# The bound-electron $g$ shift from the Breit–Pauli field terms

**Student:** The spin Zeeman operator acts on the spin, the Coulomb potential acts on the position, and an $s$ electron has no orbital moment. How can binding change its $g$ factor?

**Lecturer:** Through two terms of order $\alpha^2$ that contain both the spin and the motion, where $\alpha$ is the fine-structure constant. We derive them from four premises.

1. One electron, of charge $-e$, obeys the Dirac equation with minimal coupling to static classical fields. The model contains no radiative corrections.
2. The nucleus is a fixed, spinless point charge $Ze$ at the origin, with $Z\alpha<1$.
3. The magnetic field $\mathbf B$ is uniform and points along $z$. Energies are kept to first order in $B$.
4. The Hamiltonian is expanded in $\alpha$ at fixed $Z$, and terms through $\alpha^2$ are kept.

We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that $c=1/\alpha$. The unit of magnetic field is $\hbar/(ea_0^2)$, with $a_0$ the Bohr radius, and the Bohr magneton is then $\mu_B=1/2$. The kinetic momentum, vector potential and potential energy are

$$\boldsymbol\pi=\mathbf p+\mathbf A,\qquad \mathbf A=\tfrac12\,\mathbf B\times\mathbf r,\qquad V=-\frac Zr .$$

The spin is $\mathbf s=\boldsymbol\sigma/2$, with $\boldsymbol\sigma$ the Pauli matrices, and the orbital angular momentum is $\mathbf l=\mathbf r\times\mathbf p$. For a level with total angular momentum $j=1/2$ and projection $m=\pm1/2$, the $g$ factor is defined by the energy shift

$$\Delta E=g\,\mu_B B\,m=\tfrac12\,gBm. \tag{1}$$

## Where the field enters

**Student:** Why start from the Dirac equation? I could take the field-free Breit–Pauli Hamiltonian and replace $\mathbf p$ by $\boldsymbol\pi$.

**Lecturer:** That prescription is ambiguous, because $p^2$ and $(\boldsymbol\sigma\cdot\mathbf p)^2$ are the same operator before the replacement and different operators after it. For vector operators that commute with $\boldsymbol\sigma$, the Pauli identity reads

$$(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\,\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b). \tag{2}$$

The components of $\boldsymbol\pi$ do not commute: $[\pi_x,\pi_y]=-i(\partial_xA_y-\partial_yA_x)$, and cyclically, so $\boldsymbol\pi\times\boldsymbol\pi=-i\mathbf B$. With the abbreviation $P=\boldsymbol\sigma\cdot\boldsymbol\pi$,

$$P^2=\boldsymbol\pi^2+\boldsymbol\sigma\cdot\mathbf B=p^2+\mathbf B\cdot(\mathbf l+2\mathbf s)+A^2. \tag{3}$$

The second form uses $\nabla\cdot\mathbf A=0$ and $2\mathbf A\cdot\mathbf p=\mathbf B\cdot\mathbf l$. The two readings differ by $\boldsymbol\sigma\cdot\mathbf B$, which is the coupling we want to calculate.

**Student:** Then show me which reading the Dirac equation selects.

**Lecturer:** Let $\varphi$ and $\chi$ be the upper and lower two-component spinors, and let $E$ be the energy with the rest energy $c^2$ subtracted. The Dirac equation is

$$(V-E)\varphi+cP\chi=0,\qquad cP\varphi+(V-E-2c^2)\chi=0. \tag{4}$$

The second equation gives

$$\chi=\frac\alpha2\left[1+\frac{\alpha^2}{2}(E-V)\right]^{-1}P\varphi. \tag{5}$$

Insert this into the first equation and, by premise 4, replace the inverse bracket by $1-\alpha^2(E-V)/2$. Collecting the terms with $E$ on the right gives

$$\left[\frac{P^2}{2}+V+\frac{\alpha^2}{4}PVP\right]\varphi=E\left[1+\frac{\alpha^2}{4}P^2\right]\varphi. \tag{6}$$

**Student:** I have two objections. The potential is unbounded, so your expansion parameter is large close to the nucleus. And (6) is no ordinary eigenvalue equation, since an operator multiplies $E$.

**Lecturer:** To meet the first, we treat the expansion as formal and afterwards solve the $1s$ problem without it. The second is a matter of normalisation. By (5), through order $\alpha^2$,

$$\langle\varphi|\varphi\rangle+\langle\chi|\chi\rangle=\langle\varphi|\,1+\tfrac14\alpha^2P^2\,|\varphi\rangle ,$$

so the operator beside $E$ is the metric of the upper spinor. Write $\varphi=S\psi$ with $S=1-\alpha^2P^2/8$, and multiply (6) by $S$ from the left. To this order $S(1+\alpha^2P^2/4)S=1$, so $\psi$ has the norm of the Dirac spinor and obeys $H\psi=E\psi$ with

$$H=\frac{P^2}{2}+V+\frac{\alpha^2}{4}PVP-\frac{\alpha^2}{8}\left(P^4+P^2V+VP^2\right).$$

The terms of order $\alpha^2$ that contain $V$ form a double commutator, since $P^2V-2PVP+VP^2=[P,[P,V]]$. The inner commutator is $[P,V]=-i\,\boldsymbol\sigma\cdot\nabla V$. For the outer one, (2) gives

$$[P,[P,V]]=-i\left(\boldsymbol\pi\cdot\nabla V-\nabla V\cdot\boldsymbol\pi\right)+\boldsymbol\sigma\cdot\left(\boldsymbol\pi\times\nabla V-\nabla V\times\boldsymbol\pi\right).$$

The first bracket equals $-i\nabla^2V$. The second equals $-2\,\nabla V\times\boldsymbol\pi$, because the curl of a gradient vanishes. Hence

$$H=\frac{P^2}{2}+V-\frac{\alpha^2}{8}P^4+\frac{\alpha^2}{8}\nabla^2V+\frac{\alpha^2}{4}\,\boldsymbol\sigma\cdot(\nabla V\times\boldsymbol\pi). \tag{7}$$

This is the one-electron Breit–Pauli Hamiltonian in a magnetic field. Its last three terms are the mass correction, the Darwin term and the spin–orbit term. The mass correction contains $(\boldsymbol\sigma\cdot\boldsymbol\pi)^4$, which settles the ambiguity. We have not used the form of $V$, so (7) also holds for an electron in the field of several fixed nuclei.

## The terms linear in the field

**Student:** The field is hidden inside $P$ and $\boldsymbol\pi$. Which parts of (7) are linear in $B$?

**Lecturer:** There are three. By (3), the kinetic term $P^2/2$ contains the Zeeman operator

$$H_{\mathrm Z}=\tfrac12\,\mathbf B\cdot(\mathbf l+2\mathbf s). \tag{8}$$

For the mass correction, square (3). The operator $p^2$ commutes with $\mathbf l$ and $\mathbf s$, and $\mathbf B$ is constant, so the two cross products are equal:

$$P^4=p^4+2p^2\,\mathbf B\cdot(\mathbf l+2\mathbf s)+O(B^2).$$

The mass correction to the Zeeman operator is therefore

$$H_{\mathrm{mass}}=-\frac{\alpha^2}{4}\,p^2\,\mathbf B\cdot(\mathbf l+2\mathbf s). \tag{9}$$

The Darwin term contains no $\mathbf A$. In the spin–orbit term, a central potential has $\nabla V=(V'/r)\,\mathbf r$, where the prime denotes $d/dr$. Also $\mathbf r\times\boldsymbol\pi=\mathbf l+\mathbf r\times\mathbf A$, with

$$\mathbf r\times\mathbf A=\tfrac12\left[r^2\mathbf B-(\mathbf B\cdot\mathbf r)\,\mathbf r\right]. \tag{10}$$

The part that contains $\mathbf A$ is called the gauge part of the spin–orbit term:

$$H_{\mathrm{gauge}}=\frac{\alpha^2}{4}\,\frac{V'}{r}\left[r^2\,\mathbf s\cdot\mathbf B-(\mathbf s\cdot\mathbf r)(\mathbf B\cdot\mathbf r)\right]. \tag{11}$$

At $B=0$ there remain $H_0=p^2/2+V$ and the correction

$$H_{\mathrm{rel}}=-\frac{\alpha^2}{8}p^4+\frac{\alpha^2}{8}\nabla^2V+\frac{\alpha^2}{2}\,\frac{V'}{r}\,\mathbf l\cdot\mathbf s .$$

**Student:** Expectation values of (9) and (11) cannot be the whole answer. The operator $H_{\mathrm{rel}}$ changes the wavefunction at order $\alpha^2$, and combined with $H_{\mathrm Z}$ that gives an energy of order $\alpha^2B$ too.

**Lecturer:** That energy is the cross term of second-order perturbation theory,

$$2\,\mathrm{Re}\sum_k\frac{\langle ns,m|H_{\mathrm{rel}}|k\rangle\langle k|H_{\mathrm Z}|ns,m\rangle}{E_n-E_k},$$

where $k$ runs over the eigenstates of $H_0$ outside the shell with principal quantum number $n$, continuum included. Since $\mathbf l$ annihilates an $s$ state,

$$H_{\mathrm Z}|ns,m\rangle=Bm\,|ns,m\rangle .$$

Every $|k\rangle$ is orthogonal to $|ns,m\rangle$, so the second matrix element is zero and the cross term vanishes. Comparing the eigenvalue $Bm$ with (1) also gives the starting value, $g=2$.

**Student:** You left out the other states of the same shell. For $n>1$ they are degenerate with $ns$.

**Lecturer:** First order in $B$ means that we start from the field-free levels, fine structure included, and let $B$ tend to zero. The operator $H_{\mathrm{rel}}$ conserves $l$, $j$ and $m$, so it does not mix $ns$ with the rest of its shell. The Dirac–Coulomb energies depend on $n$ and $j$, which leaves $np_{1/2}$ degenerate with $ns_{1/2}$. These two have opposite parity, while (8), (9) and (11) are even, so the field does not couple them. The three operators also commute with $j_z$, so they do not mix $m=1/2$ with $m=-1/2$. Expectation values therefore suffice, for Zeeman energies small compared with the separation from other levels of the same parity.

## The two shifts

**Student:** Then I can do the mass term. In an $s$ state $\mathbf B\cdot(\mathbf l+2\mathbf s)$ becomes $2Bm$, so (9) gives $\Delta E=-\tfrac12\alpha^2\langle p^2\rangle Bm$. By (1),

$$\Delta g_{\mathrm{mass}}=-\alpha^2\langle p^2\rangle. \tag{12}$$

But (11) depends on the direction of $\mathbf r$. How does it reduce to a multiple of $\mathbf s\cdot\mathbf B$?

**Lecturer:** The state is a product of a spherical orbital and a constant spinor, so we can average over directions first. The average of $x_ix_k$ vanishes for $i\ne k$ by reflection symmetry. The three diagonal averages are equal and add up to $r^2$, so $x_ix_k$ averages to $r^2\delta_{ik}/3$. The square bracket in (11) becomes $\tfrac23r^2\,\mathbf s\cdot\mathbf B$, and $\Delta E=\tfrac16\alpha^2\langle rV'\rangle Bm$. By (1),

$$\Delta g_{\mathrm{gauge}}=\frac{\alpha^2}{3}\langle rV'\rangle=\frac{\alpha^2}{3}\left\langle\frac Zr\right\rangle. \tag{13}$$

**Student:** That came from a term proportional to $\mathbf A$ itself. If I move the origin of the vector potential, the field stays the same and your operator changes. Why should I believe (13)?

**Lecturer:** Moving that origin to a point $\mathbf R$ adds $\nabla\Lambda$ to $\mathbf A$, with $\Lambda=-\tfrac12(\mathbf B\times\mathbf R)\cdot\mathbf r$. Now $e^{-i\Lambda}\mathbf p\,e^{i\Lambda}=\mathbf p+\nabla\Lambda$, and (7) contains $\mathbf p$ and $\mathbf A$ through their sum $\boldsymbol\pi$. The new Hamiltonian is thus $e^{-i\Lambda}He^{i\Lambda}$, which has the same eigenvalues. This argument needs the gauge part, since without it the spin–orbit term would contain a bare $\mathbf p$.

We can also check (13) directly. The shift of origin adds

$$-\frac{\alpha^2}{8}\,\boldsymbol\sigma\cdot\left[\nabla V\times(\mathbf B\times\mathbf R)\right]$$

to (11). The vector $\nabla V$ averages to zero over a spherical density, so (13) is unchanged.

**Student:** The two shifts have opposite signs. Do I need the radial functions to find which one wins?

**Lecturer:** The virial theorem decides it. In a bound eigenstate of $H_0$ the commutator of $H_0$ with $\mathbf r\cdot\mathbf p$ has zero expectation value, which gives $\langle p^2\rangle=\langle rV'\rangle$. The gauge part therefore cancels one third of the mass correction:

$$\Delta g=\Delta g_{\mathrm{mass}}+\Delta g_{\mathrm{gauge}}=-\tfrac23\,\alpha^2\langle p^2\rangle. \tag{14}$$

For the Coulomb potential the theorem reads $\langle p^2\rangle=\langle Z/r\rangle$, so $E_n=\tfrac12\langle p^2\rangle-\langle Z/r\rangle=-\tfrac12\langle p^2\rangle$. With the Bohr energy $E_n=-Z^2/(2n^2)$,

$$\langle p^2\rangle=\left\langle\frac Zr\right\rangle=\frac{Z^2}{n^2}.$$

The two shifts are $-(Z\alpha)^2/n^2$ and $+(Z\alpha)^2/(3n^2)$. Under premises 1 to 4 the result is

$$\boxed{\,g(ns)=2\left[1-\frac{(Z\alpha)^2}{3n^2}\right]\,} \tag{15}$$

Binding lowers $g$, by an amount proportional to the binding energy: $\Delta g=\tfrac43\alpha^2E_n$.

## The check without the expansion

**Student:** My objection about the region close to the nucleus still stands. How do you know that the formal expansion gave the right coefficient?

**Lecturer:** Drop premise 4 and return to (4). At $B=0$ an $s_{1/2}$ state has the form

$$\varphi=\frac{u(r)}{\sqrt{4\pi}}\,\eta,\qquad \chi=\frac{i\,v(r)}{\sqrt{4\pi}}\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\eta .$$

Here $\hat{\mathbf r}=\mathbf r/r$, and $\eta$ is a constant unit spinor with $s_z\eta=m\eta$. The radial functions are real, with $\int_0^\infty(u^2+v^2)r^2dr=1$. We need the two derivatives

$$\boldsymbol\sigma\cdot\mathbf p\;u\eta=-iu'(\boldsymbol\sigma\cdot\hat{\mathbf r})\eta,\qquad \boldsymbol\sigma\cdot\mathbf p\;v(\boldsymbol\sigma\cdot\hat{\mathbf r})\eta=-i\left(v'+\frac{2v}{r}\right)\eta .$$

The second follows from (2), since $v\hat{\mathbf r}$ has divergence $v'+2v/r$ and no curl. Equations (4) become

$$c\,u'=-(E+2c^2-V)\,v,\qquad c\left(v'+\frac{2v}{r}\right)=(E-V)\,u. \tag{16}$$

The field enters (4) through $c\,\boldsymbol\sigma\cdot\mathbf A$, which connects $\varphi$ with $\chi$. To first order in $B$,

$$\Delta E=2c\,\mathrm{Re}\int\varphi^\dagger(\boldsymbol\sigma\cdot\mathbf A)\chi\,d^3r .$$

Because $\mathbf A\cdot\hat{\mathbf r}=0$, identity (2) gives $i(\boldsymbol\sigma\cdot\mathbf A)(\boldsymbol\sigma\cdot\hat{\mathbf r})=\boldsymbol\sigma\cdot(\hat{\mathbf r}\times\mathbf A)$. By (10), its average over directions is $\tfrac13r\,\boldsymbol\sigma\cdot\mathbf B$, and $\eta^\dagger\boldsymbol\sigma\cdot\mathbf B\,\eta=2Bm$. Comparison with (1) gives

$$g=\frac{8c}{3}\int_0^\infty uv\,r^3dr. \tag{17}$$

**Student:** That does not resemble 2 plus a correction. Where is the free value?

**Lecturer:** Multiply the first equation of (16) by $u$ and the second by $v$, and add them. Both $E$ and $V$ cancel, leaving

$$\tfrac12\left(u^2+v^2\right)'+\frac{2v^2}{r}=-2c\,uv .$$

Multiply by $r^3$ and integrate. The boundary term $r^3(u^2+v^2)$ vanishes at both ends for a bound state, so integration by parts turns the first term into $-3/2$. Define the weight of the lower spinor, $w=\int_0^\infty v^2r^2dr$. Then $c\int_0^\infty uv\,r^3dr=\tfrac34-w$, and (17) becomes

$$g=2-\tfrac83\,w. \tag{18}$$

To leading order (5) gives $w=\tfrac14\alpha^2\langle p^2\rangle$, which reproduces (14).

**Student:** That last step uses the expansion again. I want $w$ without it.

**Lecturer:** For $1s$, try $u=Nr^{\gamma-1}e^{-Zr}$ and $v=\lambda u$, with constants $N$, $\gamma$ and $\lambda$. Matching the terms in $1/r$ in the two equations (16) gives

$$c(1-\gamma)=Z\lambda,\qquad c\lambda(1+\gamma)=Z .$$

Eliminating $\lambda$ gives $\gamma^2=1-(Z\alpha)^2$. We take the positive root, for which $u$ tends to the Schrödinger $1s$ function as $Z\alpha\to0$:

$$\gamma=\sqrt{1-(Z\alpha)^2},\qquad \lambda=\frac{Z\alpha}{1+\gamma},\qquad \lambda^2=\frac{1-\gamma}{1+\gamma}.$$

Matching the constant terms gives $cZ=(E+2c^2)\lambda$ and $E=-cZ\lambda$, and both are satisfied by $E=-c^2(1-\gamma)$. Since $v/u$ is constant, the weight needs no integration:

$$w=\frac{\lambda^2}{1+\lambda^2}=\frac{1-\gamma}{2}.$$

Inserting this into (18) gives the Breit formula,

$$g_{\mathrm D}(1s)=\frac23\left[1+2\sqrt{1-(Z\alpha)^2}\right]=2-\frac23(Z\alpha)^2-\frac16(Z\alpha)^4-\dots \tag{19}$$

Its leading binding term is that of (15) with $n=1$, and the region close to the nucleus is now included without expansion.

**Student:** Then we can also say how much (15) misses.

**Lecturer:** For $1s$, write (15) as $g=2-\tfrac23(1-\gamma^2)$ and (19) as $g_{\mathrm D}=2-\tfrac43(1-\gamma)$. Subtraction gives

$$g_{\mathrm D}-g=-\tfrac23(1-\gamma)^2,\qquad \frac{g_{\mathrm D}-g}{g_{\mathrm D}-2}=\frac{1-\gamma}{2}=w. \tag{20}$$

The fraction of the Dirac shift that the Breit–Pauli terms miss equals the weight of the lower spinor.

Compared with the Dirac value (19), plotted against $Z$ for the $1s$ electron of a point nucleus, the Breit–Pauli value (15) agrees closely at small $Z$ and lies increasingly above it as $Z$ grows. The missed fraction $w$ reaches one tenth at $Z\alpha=3/5$, or $Z\approx$ 82. The curve with the mass correction (12) alone falls too steeply from $g=2$ already at order $(Z\alpha)^2$, because it lacks the gauge part.

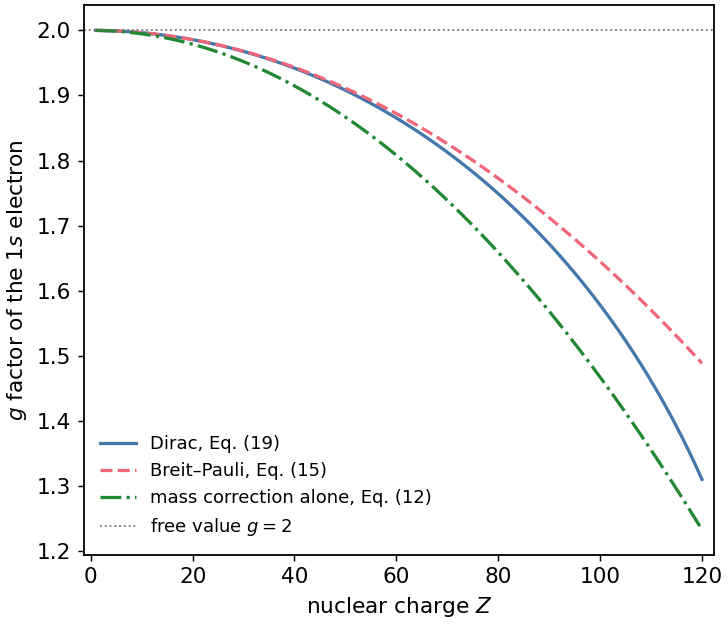

## Hydrogen-like carbon

**Student:** What does this give for the $1s$ electron of $\mathrm C^{5+}$?

**Lecturer:** Take $Z$ = 6 and $n$ = 1. With $1/\alpha$ = 137.0360, we have $Z\alpha$ = 0.043784. Both $\langle p^2\rangle$ and $\langle Z/r\rangle$ equal 36 in atomic units. Our model of a Dirac electron bound to a fixed point charge gives these values.

| Quantity | Equation | Value |
|---|---|---|
| Mass correction $\Delta g_{\mathrm{mass}}$ | (12) | −0.0019170 |
| Gauge part $\Delta g_{\mathrm{gauge}}$ | (13) | 6.390 × 10⁻⁴ |
| Total shift $\Delta g$ | (14) | −0.0012780 |
| Breit–Pauli value $g$ | (15) | 1.99872197 |
| Dirac value $g_{\mathrm D}$ | (19) | 1.99872135 |
| Difference $g_{\mathrm D}-g$ | (20) | −6.13 × 10⁻⁷ |

In a field of 4 T, the splitting $g\mu_BB$ between $m=1/2$ and $m=-1/2$ corresponds to a frequency of 111.90 GHz. Binding puts this frequency 71.6 MHz below the value for $g=2$. The splitting is 1.3 × 10⁻⁶ times the nonrelativistic distance to the $n=2$ shell, which is $3Z^2/8$ hartree or 367 eV, so the weak-field condition is met.

**Student:** So the mass correction alone would make the shift too large by a factor of $3/2$. With the gauge part included, the two Breit–Pauli terms give the Dirac shift of $\mathrm C^{5+}$ apart from a fraction $w$ = 4.79 × 10⁻⁴ of it.